# Partial waves in two dimensions: from phase shifts to inversion-layer mobility

An electron confined to a plane is deflected by an impurity through a single angle. For a circular potential, the deflection is described by one number for each angular momentum, the phase shift. The seven problems below derive the scattering amplitude and the cross sections from these numbers and use them to calculate the mobility of a model silicon inversion layer.

**Premises and conventions.** The electron moves in a plane with polar coordinates $(r,\theta)$. It has an isotropic effective mass $m^*$, charge $-e$ and energy $E=\hbar^2k^2/2m^*$. The time factor is $e^{-iEt/\hbar}$. The potential energy $V(r)$ is real, static, bounded and zero for $r>b$. The letter $m$ without a star is the angular momentum index, and sums over $m$ run over all integers unless limits are shown.

The incident wave travels along $\theta=0$. The scattering amplitude $f(\theta)$ is defined by the form of the wave function at large $r$:

$$\psi\simeq e^{ikr\cos\theta}+f(\theta)\,\frac{e^{ikr}}{\sqrt r}. \tag{1}$$

With this definition $|f|^2$ is a length, and so is every cross section in the plane.

## Problem 1. Split the incident wave into circular waves

*Separate the Schrödinger equation in polar coordinates, give its solutions outside the potential, and expand the plane wave in them.*

**Solution.** Insert $\psi=R_m(r)e^{im\theta}$. A single-valued wave function requires integer $m$, and the radial function obeys

$$R_m''+\frac{R_m'}{r}+\left[k^2-\frac{m^2}{r^2}-\frac{2m^*V(r)}{\hbar^2}\right]R_m=0. \tag{2}$$

Each $m$ is thus an independent channel. For $r>b$ this is Bessel's equation in $z=kr$, with solutions $J_m(z)$, regular at the origin, and $Y_m(z)$, singular there. The Hankel functions $H_m^{\pm}=J_m\pm iY_m$ have the large-$z$ forms

$$H_m^{\pm}(z)\simeq\sqrt{\frac{2}{\pi z}}\;e^{\pm i(z-m\pi/2-\pi/4)}. \tag{3}$$

With our time factor, $H_m^+$ travels outward and $H_m^-$ inward.

The generating function of the Bessel functions is $\exp[\tfrac z2(u-1/u)]=\sum_m J_m(z)u^m$. Setting $u=ie^{i\theta}$ turns the exponent into $iz\cos\theta$, so

$$e^{ikr\cos\theta}=\sum_m i^mJ_m(kr)e^{im\theta}=\frac12\sum_m i^m\left[H_m^+(kr)+H_m^-(kr)\right]e^{im\theta}. \tag{4}$$

In each channel the plane wave consists of an incoming and an outgoing circular wave of equal strength.

## Problem 2. Define and calculate the phase shift

*Show that one angle per channel describes the effect of the potential on the outer region. Find this angle for a circular well with $V=-V_0$ for $r<b$, where $V_0>0$.*

**Solution.** Equation (2) has real coefficients, so its solution that is regular at the origin can be chosen real. Outside the potential it is a real combination of $J_m$ and $Y_m$, which we normalise as

$$R_m=\cos\delta_m\,J_m(kr)-\sin\delta_m\,Y_m(kr)\simeq\sqrt{\frac{2}{\pi kr}}\cos\!\left(kr-\frac{m\pi}{2}-\frac{\pi}{4}+\delta_m\right). \tag{5}$$

This defines the phase shift $\delta_m$ up to a multiple of $\pi$. A positive $\delta_m$ moves the nodes of the wave toward the impurity. Equation (2) depends on $m$ through $m^2$, and both $J_m$ and $Y_m$ acquire the factor $(-1)^m$ under $m\to-m$. We may therefore take $\delta_{-m}=\delta_m$.

Let $x=kb$, and let $L_m=bR_m'(b)/R_m(b)$ be the logarithmic derivative of the inner solution at the edge. Continuity of $R_m$ and $R_m'$ gives

$$\tan\delta_m=\frac{xJ_m'(x)-L_mJ_m(x)}{xY_m'(x)-L_mY_m(x)}. \tag{6}$$

For the well, define a dimensionless strength $w$ and an inner wave number $y/b$ by

$$w^2=\frac{2m^*V_0b^2}{\hbar^2},\qquad y=\sqrt{x^2+w^2}.$$

The inner solution is $J_m(yr/b)$, so $L_m=yJ_m'(y)/J_m(y)$. Both kinds of Bessel function obey the recurrence $zC_m'(z)=mC_m(z)-zC_{m+1}(z)$. When it is used in (6), the terms proportional to $m$ cancel and leave

$$\tan\delta_m=\frac{xJ_{m+1}(x)J_m(y)-yJ_{m+1}(y)J_m(x)}{xY_{m+1}(x)J_m(y)-yJ_{m+1}(y)Y_m(x)}. \tag{7}$$

At $V_0=0$ we have $y=x$, and the numerator vanishes in every channel.

## Problem 3. Build the scattering amplitude

*Combine the channel solutions so that they satisfy (1), and read off $f(\theta)$.*

**Solution.** Write $\psi=\sum_m c_mR_m(r)e^{im\theta}$. In terms of Hankel functions, (5) reads

$$R_m=\tfrac12\left[e^{i\delta_m}H_m^++e^{-i\delta_m}H_m^-\right].$$

The scattered part of (1) is purely outgoing, so the incoming part of $\psi$ must equal that of the plane wave (4). This fixes $c_m=i^me^{i\delta_m}$. Subtracting the plane wave leaves, for $r>b$,

$$\psi-e^{ikr\cos\theta}=\frac12\sum_m i^m\left(e^{2i\delta_m}-1\right)H_m^+(kr)\,e^{im\theta}.$$

Now apply (3) term by term. The factor $i^m$ cancels $e^{-im\pi/2}$, and the common prefactor becomes $e^{-i\pi/4}e^{ikr}/\sqrt{2\pi kr}$. Comparison with (1) gives

$$\boxed{f(\theta)=\frac{1}{\sqrt{2\pi ik}}\sum_m\left(e^{2i\delta_m}-1\right)e^{im\theta}} \tag{8}$$

with the convention $\sqrt i=e^{i\pi/4}$. The potential multiplies each outgoing wave by $e^{2i\delta_m}$. This factor has modulus one, so the current is conserved in each channel.

## Problem 4. Find the total and transport cross sections

*Express the total cross section $\sigma$ through the phase shifts. Do the same for the transport cross section $\sigma_{\rm tr}$, in which each deflection is weighted by the fraction $1-\cos\theta$ of forward momentum that it removes.*

**Solution.** The incident wave carries the current density $v=\hbar k/m^*$. At large $r$, the scattered wave sends the current $v|f|^2d\theta$ through an arc of length $r\,d\theta$. The ratio of the two is $d\sigma=|f|^2d\theta$.

Abbreviate $t_m=e^{2i\delta_m}-1$, so that $|t_m|^2=4\sin^2\delta_m$ and

$$|f|^2=\frac{1}{2\pi k}\sum_{m,m'}t_mt_{m'}^*\,e^{i(m-m')\theta}.$$

Integration over the full circle gives $2\pi$ for $m'=m$ and zero otherwise. Hence

$$\boxed{\sigma=\int_0^{2\pi}|f|^2d\theta=\frac4k\sum_m\sin^2\delta_m} \tag{9}$$

and a single channel contributes at most $4/k$.

With an extra factor $\cos\theta$, the angular integral gives $\pi$ for $m'=m\pm1$ and zero otherwise:

$$\int_0^{2\pi}|f|^2\cos\theta\,d\theta=\frac1k\sum_m\operatorname{Re}\left(t_mt_{m+1}^*\right).$$

Subtract this from $\sigma$. Because the sum covers all integers, $\sum_m|t_m|^2=\sum_m|t_{m+1}|^2$, and the terms combine into $\frac{1}{2k}\sum_m|t_m-t_{m+1}|^2$. Since $|t_m-t_{m+1}|=2|\sin(\delta_m-\delta_{m+1})|$,

$$\boxed{\sigma_{\rm tr}=\int_0^{2\pi}|f|^2(1-\cos\theta)\,d\theta=\frac2k\sum_m\sin^2(\delta_m-\delta_{m+1})} \tag{10}$$

Momentum loss is therefore set by the differences between neighbouring phase shifts. The symmetry $\delta_{-m}=\delta_m$ folds both sums onto $m\ge0$:

$$\sigma=\frac4k\left[\sin^2\delta_0+2\sum_{m\ge1}\sin^2\delta_m\right],\qquad \sigma_{\rm tr}=\frac4k\sum_{m\ge0}\sin^2(\delta_m-\delta_{m+1}).$$

If all phase shifts but $\delta_0$ vanish, the scattering is isotropic and $\sigma_{\rm tr}=\sigma=(4/k)\sin^2\delta_0$.

## Problem 5. Take the low-energy limit

*Find the phase shifts and the cross section as $k\to0$ for a fixed potential.*

**Solution.** At zero energy and $m=0$, the outer solution of (2) is $A+B\ln r$. We suppose $B\neq0$ and write the solution as a multiple of $\ln(r/a)$. This defines the scattering length $a>0$, and the zero-energy logarithmic derivative is $L_0=1/\ln(b/a)$.

For $x\ll1$,

$$J_0(x)\simeq1,\qquad Y_0(x)\simeq\frac2\pi\left[\ln\frac x2+\gamma\right],$$

where $\gamma$ = 0.5772 is Euler's constant. Also $xY_0'\simeq2/\pi$ and $xJ_0'\simeq-x^2/2$. Take $k$ small enough that $x^2\ll|L_0|$ and that $L_0$ can be replaced by its zero-energy value. Equation (6) then gives $\cot\delta_0=(2/\pi)[\ln(x/2)+\gamma-1/L_0]$. With $-1/L_0=\ln(a/b)$, the radius $b$ drops out:

$$\boxed{\cot\delta_0\simeq\frac2\pi\left[\ln\frac{ka}{2}+\gamma\right]} \tag{11}$$

These premises restrict $kb$ and place no separate condition on $ka$.

For an impenetrable disk, the limit of an infinitely high barrier, the wave vanishes at the edge and $a=b$. For the circular well, the zero-energy value is $L_0=-wJ_1(w)/J_0(w)$, so

$$a=b\,\exp\frac{J_0(w)}{wJ_1(w)}. \tag{12}$$

The exponent behaves as $2/w^2$ for small $w$. A shallow well thus has a scattering length far larger than its radius.

For $m\ge1$, insert $J_m\simeq(x/2)^m/m!$ and $Y_m\simeq-(m-1)!\,(2/x)^m/\pi$ into (6). Provided the zero-energy value of $L_m$ differs from $-m$,

$$\tan\delta_m\simeq\frac{\pi}{m!\,(m-1)!}\,\frac{m-L_m}{m+L_m}\left(\frac x2\right)^{2m}.$$

These channels die out as powers of $k$, whereas $\tan\delta_0$ falls as an inverse logarithm. The channel $m=0$ therefore dominates. With $\sin^2\delta_0=1/(1+\cot^2\delta_0)$,

$$\sigma\simeq\sigma_{\rm tr}\simeq\frac{\pi^2}{k\left\{\left[\ln(ka/2)+\gamma\right]^2+\pi^2/4\right\}}. \tag{13}$$

If $ka$ is also so small that $|\ln ka|\gg1$, the constants in the denominator can be dropped:

$$\boxed{\sigma\simeq\frac{\pi^2}{k\ln^2(ka)}} \tag{14}$$

As $k\to0$ the cross section diverges, while the product $k\sigma$ tends to zero.

## Problem 6. Connect the phase shifts to mobility and impurity charge

*An electron gas at zero temperature has sheet density $n_s$ and $g$ equivalent spin and valley states, which the impurities do not mix. Find the mobility for a sheet density $N_i$ of impurities. Then find the condition on the phase shifts when each impurity, of charge $Ze$, is completely screened.*

**Solution.** Filling the Fermi circle gives $n_s=gk_F^2/4\pi$. The density of states per area is $D=gm^*/2\pi\hbar^2$.

We use Boltzmann transport theory. Its premises here are randomly placed impurities that scatter independently and a mean free path $\ell=1/(N_i\sigma_{\rm tr})$ with $k_F\ell\gg1$. An electron is deflected into $d\theta$ at the rate $N_iv|f|^2d\theta$. Weighting with $1-\cos\theta$ gives the momentum relaxation rate $1/\tau=N_iv\sigma_{\rm tr}$. At zero temperature it is evaluated at the Fermi level, and the mobility is

$$\mu=\frac{e\tau}{m^*}=\frac{e}{\hbar N_i\,k_F\sigma_{\rm tr}(k_F)}. \tag{15}$$

To count the screening charge, place one impurity at the centre of a disk of large radius $\rho$, with $\psi=0$ on the rim. By (5), the allowed wave numbers satisfy

$$k\rho-\frac{m\pi}{2}-\frac\pi4+\delta_m(k)=\left(j+\frac12\right)\pi$$

with integer $j$. Successive levels differ by $\pi$ on the left side. Averaged over the level spacing, the potential therefore adds $\delta_m(k_F)/\pi$ levels below the Fermi energy in channel $m$. Here $\delta_m$ is followed continuously from zero as the potential is switched on at fixed $k$, so that levels pulled below $E=0$ stay in the count.

Complete screening requires $Z$ extra electrons in total. This is the Friedel sum rule:

$$Z=\frac g\pi\sum_m\delta_m(k_F). \tag{16}$$

If the channel $m=0$ carries the whole sum, then $\delta_0=\pi Z/g$, and (10) and (15) give the single-channel mobility

$$\mu_s=\frac{e}{4\hbar N_i\sin^2(\pi Z/g)}. \tag{17}$$

It contains neither the effective mass, nor the electron density, nor the radius of the potential.

## Problem 7. A charged impurity in a silicon MOSFET inversion layer

*Model the inversion layer as a sheet of zero thickness, at zero temperature, between half-spaces of silicon and oxide. Assume an effective mass $m^*$ = 0.2 $m_e$, a degeneracy $g$ = 4 (two spins, two valleys) and an oxide dielectric constant of 4. For silicon, take over the compiled static dielectric constant 11.7 (Ioffe Institute, room temperature).*

*Impurities with $Z$ = 1 lie in the sheet at a density of 1.0 × 10¹¹ cm⁻². Represent each screened impurity by a circular well whose radius is an assumed 2 screening lengths and whose depth satisfies the sum rule. Find the phase shifts, cross sections and mobility at the three electron densities in the table, and compare with the low-energy formulas.*

**Solution.**

**Radius.** A charge in the interface sees the mean dielectric constant of the two half-spaces, $\bar\varepsilon$ = 7.85. Its bare potential energy has the two-dimensional Fourier transform $-e^2/(2\varepsilon_0\bar\varepsilon q)$. In the Thomas–Fermi approximation the electron density responds by $-DV(q)$. Adding the potential of this induced charge and solving for $V(q)$ gives

$$V(q)=-\frac{e^2}{2\varepsilon_0\bar\varepsilon\,(q+q_s)},\qquad q_s=\frac{e^2D}{2\varepsilon_0\bar\varepsilon}.$$

The screening length is $1/q_s$ = 0.519 nm, so the model well has the radius $b$ = 1.04 nm.

**Depth and phase shifts.** With $Z=1$ and $g=4$, the sum rule (16) reads

$$\delta_0+2\delta_1+2\delta_2+\dots=\frac\pi4.$$

At each density we set $x=k_Fb$, insert (7), and raise $w$ from zero until this equation holds. We keep the channels $|m|\le3$; at the highest density the first omitted phase shift is $\delta_4$ = 1.1 × 10⁻⁸ rad. Equations (9), (10) and (15) then give the following values for the model.

| Quantity | Low density | Middle density | High density |
|---|---|---|---|
| $n_s$ (cm⁻²) | 1.0 × 10¹² | 3.0 × 10¹² | 1.0 × 10¹³ |
| $k_F$ (nm⁻¹) | 0.177 | 0.307 | 0.560 |
| $k_Fb$ | 0.184 | 0.319 | 0.582 |
| $w$ | 0.744 | 0.811 | 0.906 |
| $V_0$ (meV) | 97.8 | 116 | 145 |
| $\delta_0$ (rad) | 0.781 | 0.771 | 0.724 |
| $\delta_1$ (rad) | 0.00202 | 0.00730 | 0.0305 |
| $\delta_2$ (rad) | 2.7 × 10⁻⁶ | 2.9 × 10⁻⁵ | 3.9 × 10⁻⁴ |
| $\sigma$ (nm) | 11.2 | 6.33 | 3.14 |
| $\sigma_{\rm tr}$ (nm) | 11.1 | 6.23 | 2.92 |
| $k_F\ell$ | 15.9 | 49.3 | 192 |
| $\mu$ (cm²/(V s)) | 7690 | 7940 | 9290 |

In all three cases $k_F\ell$ exceeds ten, in line with the premise of (15).

**Low-energy formulas.** At the low density, (12) gives a scattering length $a$ = 29.8 nm. Equation (11) then yields $\delta_0$ = 0.792 rad, and (13) yields $\sigma$ = 11.4 nm. This is within 5 percent of the partial-wave sum, 11.2 nm.

The limiting form (14) would give 20.1 nm. Its premise is not met, because $k_Fa$ = 5.28 exceeds one although $k_Fb$ is small. For this well at the Fermi level, (13) is the low-energy form to use.

Over what range of wave numbers does (13) hold? The figure compares it with $k\sigma$ and $k\sigma_{\rm tr}$ from the channels $|m|\le2$, as functions of $kb$ for the low-density well held fixed at $w$ = 0.744 and $b$ = 1.04 nm. The three curves pass together through the single-channel maximum of 4 near $ka$ = 1.12 and are still close at the Fermi level, $k_Fb$ = 0.184, but as $kb$ approaches one, (13) overestimates both cross sections and $\sigma_{\rm tr}$ falls below $\sigma$.

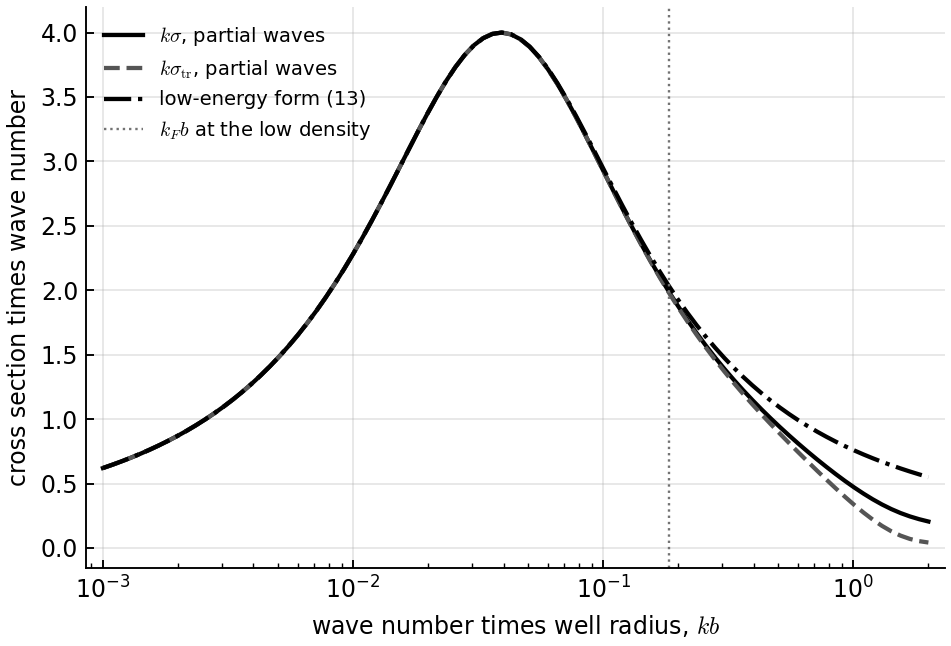

**Mobility.** With $\delta_0=\pi/4$, the single-channel result (17) becomes

$$\mu_s=\frac{e}{2\hbar N_i},$$

which is 7600 cm²/(V s). To include the channels $m=\pm1$, use the sum rule in the form $\delta_0=\pi/4-2\delta_1$. Equation (10) gives

$$k_F\sigma_{\rm tr}=4\left[\sin^2\!\left(\frac\pi4-3\delta_1\right)+\sin^2\delta_1\right]\simeq2\,(1-6\delta_1)$$

to first order in $\delta_1$, so that $\mu\simeq\mu_s/(1-6\delta_1)$. At the high density this gives 9300 cm²/(V s), within 1 percent of the tabulated value.

As the electron density rises, the channels $m=\pm1$ take over part of the screening charge. The difference $\delta_0-\delta_1$ shrinks, and the impurity relaxes momentum more slowly. The impurity-limited mobility of the model inversion layer therefore lies above $e/(2\hbar N_i)$, by 1.2 percent at the low density and by 22 percent at the high density.